MARGIN COMMENTS ON ONE LINE: ELEMENTAL As OR Sb FROM A CONVERTED NATIVE OXIDE

The line reads:

V₂O₃ + 2 III‑V → III₂O₃ + 4 V,  d = 4 t Vm(V)/Vm(V₂O₃) for complete reaction.

Here V stands for As or Sb and III for a group‑13 element. III‑V is the compound semiconductor under the oxide, t is the thickness of the V₂O₃ layer before the reaction, and d is the equivalent thickness of the elemental V after it. Vm is a molar volume: per mole of atoms for the element, per mole of formula units for a compound. Short forms are v = Vm(V), Vo = Vm(V₂O₃), Vi = Vm(III₂O₃) and Vs = Vm(III‑V). All layers are flat and dense, their lateral area is fixed, and no atoms leave the stack.

COMMENT 1, at "4 V": why four, when the oxide holds two?

Problem. Suppose V₂O₃ and III‑V react to III₂O₃ and elemental V, and to nothing else. Find the coefficients, and say where the V atoms come from.

Solution. Write V₂O₃ + a III‑V → b III₂O₃ + c V. Each element gives one balance:

O: 3 = 3b
III: a = 2b
V: 2 + a = c

The first gives b = 1, the second a = 2, the third c = 4. The three equations have a nonzero determinant, so this solution is unique.

Two of the four V atoms come from the oxide and two from the semiconductor. Formal charges show the same split. V counts as +3 in V₂O₃, −3 in III‑V and 0 in the element, while III counts as +3 in both of its compounds. The two V atoms of the oxide take up 6 electrons, and the two V atoms of the semiconductor give up 6. III keeps its charge and changes partners. Counting the V of the oxide alone would therefore halve d.

COMMENT 2, at "Vm(V)/Vm(V₂O₃)": from moles to a thickness

Problem. Turn the coefficient 4 into the formula for d. What does d mean if the element gathers in islands?

Solution. Take an area S. The oxide on it has the volume S t and contains S t/Vo moles of formula units. Complete reaction yields four times as many moles of V atoms, 4 t S/Vo, with the volume 4 t S v/Vo. The equivalent thickness is this volume divided by S:

d = 4 t v/Vo.

The factor 4 belongs to a molar volume per atom. If the volume of the element is instead stated per mole of V₄ units, that number is 4v, and the prefactor becomes 1. The product is the same.

Nothing in the derivation requires a closed film. If dense islands cover the fraction θ of the area with mean height H, their volume is θ S H. Setting it equal to S d gives H = d/θ. Thus d is a volume per area, and it equals a real film thickness when θ = 1.

COMMENT 3, at "2 III‑V": the semiconductor pays too

Problem. Find the thickness s of semiconductor consumed, the thickness w of III₂O₃ formed, and the change Δh of the total height. What happens if the semiconductor is a channel of finite thickness L?

Solution. The areal amount of V₂O₃ is t/Vo. The reaction uses 2t/Vo of III‑V and forms t/Vo of III₂O₃, so

s = 2 t Vs/Vo,  w = t Vi/Vo.

The height gains w + d and loses t + s:

Δh = w + d − t − s = t (Vi + 4v − Vo − 2Vs)/Vo.

The sign of Δh is the sign of the volume change per formula unit of reaction.

The oxide can be used up if L ≥ s. For L < s the semiconductor runs out first. Its areal amount is L/Vs, and each formula unit of it accounts for two V atoms in the products, its own and one from the oxide. Hence

d = 2 L v/Vs for L < s.

At L = s this equals 4 t v/Vo, so the two branches join without a jump. "Complete" in the line above thus includes the premise L ≥ s.

COMMENT 4, at "complete": what if conversion fades with depth?

Problem. Let z be the distance from the semiconductor, measured in the original oxide, with 0 ≤ z ≤ t. At the moment the reaction stops, a fraction f(z) of the V₂O₃ units at z has reacted. Find d in general and for the model profile f = exp(−z/λ).

Solution. A slice dz contributes 4 f(z) (v/Vo) dz. Summing the slices gives

d = (4v/Vo) ∫₀ᵗ f(z) dz = f̄ · 4 t v/Vo,

where f̄ is the mean of f over the layer. The amounts of III‑V used and III₂O₃ formed carry the same factor f̄, because the coefficients of the reaction are fixed.

For the exponential profile,

f̄ = (λ/t) [1 − exp(−t/λ)],
d = (4 λ v/Vo) [1 − exp(−t/λ)].

Two limits check this. For λ → ∞ at fixed t the bracket tends to t/λ, and d returns to 4 t v/Vo. For t → ∞ at fixed λ, d tends to the finite value 4 λ v/Vo. Proportionality between d and t is thus a consequence of complete conversion.

COMMENT 5, at "t": a native oxide that is already mixed

Problem. A native oxide of total thickness T contains V₂O₃ with mole fraction x and III₂O₃ with mole fraction 1 − x, counted in formula units. The molar volumes add, the III₂O₃ stays as it is, and all V₂O₃ reacts. Which thickness belongs in the formula?

Solution. One mole of mixed formula units occupies

V̄ = x Vo + (1 − x) Vi.

The areal amount of V₂O₃ is x T/V̄, so

d = 4 x T v/V̄.

The volume fraction of V₂O₃ is φ = x Vo/V̄. In terms of it, d = 4 (φT) v/Vo. The thickness to insert is therefore t = φT, weighted by volume and not by moles.

The tempting shortcut multiplies the pure‑oxide result by x. The ratio of the correct d to this shortcut is Vo/V̄. Since V̄ − Vo = (1 − x)(Vi − Vo), the shortcut is too low when Vi < Vo and 0 < x < 1. The slope

∂d/∂x = 4 Vi T v/V̄²

is positive, so d rises with the V₂O₃ content over the whole range of x.

COMMENT 6, at the result: 1 nm of Sb₂O₃ on InSb

Problem. A layer of 1 nm Sb₂O₃ lies on thick InSb and reacts completely.
(a) Find the equivalent thickness of elemental Sb.
(b) Find the other thickness changes and check the mass balance.
(c) Does Sb remain thicker than the original oxide if the densities are somewhat off?
(d) Repeat (a) for a fading conversion and for a mixed oxide.

Data. The atomic masses are 121.76 amu for Sb, 114.818 amu for In and 15.999 amu for O. The densities are assumed, round parameters of a model stack: 6.7 g/cm³ for Sb, 5.5 g/cm³ for Sb₂O₃, 5.8 g/cm³ for InSb and 7.2 g/cm³ for In₂O₃. The results below are those of this model.

Solution (a). The reaction is Sb₂O₃ + 2 InSb → In₂O₃ + 4 Sb. A molar volume is the molar mass divided by the density:

Vm(Sb) = 18.2 cm³/mol
Vm(Sb₂O₃) = 53.0 cm³/mol
Vm(InSb) = 40.8 cm³/mol
Vm(In₂O₃) = 38.6 cm³/mol

Comment 2 then gives

d = 4 t Vm(Sb)/Vm(Sb₂O₃) = 1.37 nm.

This corresponds to 4.54 × 10¹⁵ Sb atoms per cm². The layer of element is thicker than the original oxide. Counting the oxide's own Sb alone would give 0.686 nm, which is thinner than the oxide. The missing half is the Sb released by the InSb.

Solution (b). Comment 3 gives a consumed InSb thickness s = 1.54 nm and an In₂O₃ thickness w = 0.728 nm. The total height falls by t + s − w − d = 0.440 nm. The stack shrinks although the elemental layer is thicker than the original oxide, because the consumed InSb also counts.

The areal mass before the reaction is that of the oxide plus the consumed InSb, 0.0144 g/m². Afterwards In₂O₃ and Sb together carry 0.0144 g/m². The two agree, as conservation of atoms requires.

Solution (c). With fixed atomic masses, d is proportional to ρ(Sb₂O₃)/ρ(Sb). Let each of these two densities be off by up to an assumed 5 %. The extremes occur when the two errors have opposite signs:

lowest d = 1.24 nm,  highest d = 1.52 nm.

Even the lowest value exceeds t, so the conclusion of (a) holds throughout this range of densities.

Solution (d). First let conversion fade as in Comment 4, with an assumed λ = 1 nm. The mean conversion is f̄ = 0.632, and d falls to 0.867 nm. This is less than t, so the comparison in (a) can fail when conversion is incomplete.

The original oxide thickness t is varied in the plot, with λ = 1 nm and the densities of the model held fixed. For complete conversion d stays above the line d = t, whereas for fading conversion it falls below that line beyond t ≈ 0.67 nm and levels off towards 4 λ v/Vo.

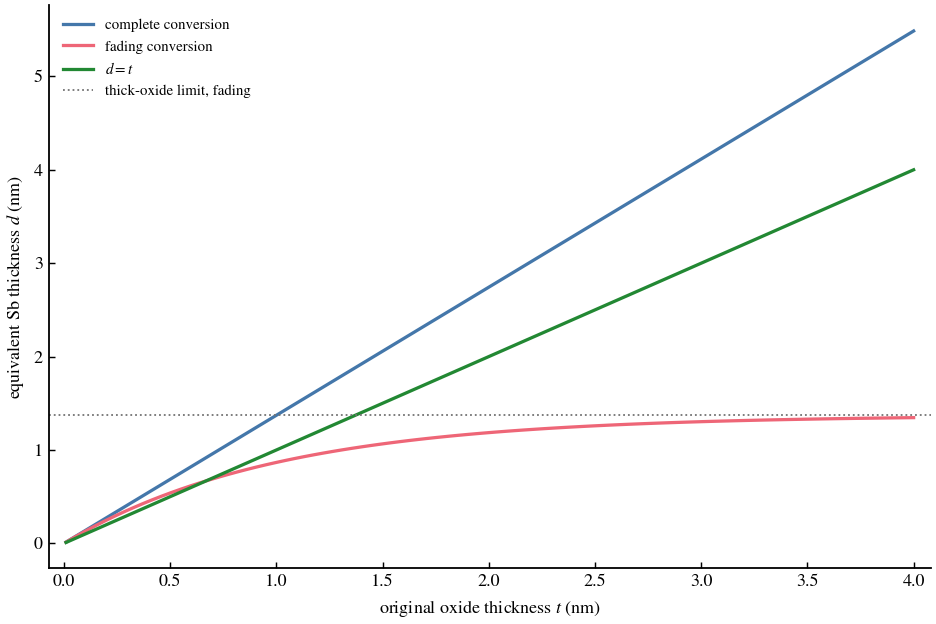

Now let all Sb₂O₃ react, but let the 1 nm film be a mixture with In₂O₃ and an assumed Sb₂O₃ mole fraction x = 0.5. Comment 5 gives a volume fraction φ = 0.579 and d = 0.794 nm. The mole‑fraction shortcut would give 0.686 nm. It is too low because In₂O₃ has the smaller molar volume in this model.

For the pure, completely converted layer the result is d = 1.37 nm of elemental Sb from 1 nm of Sb₂O₃.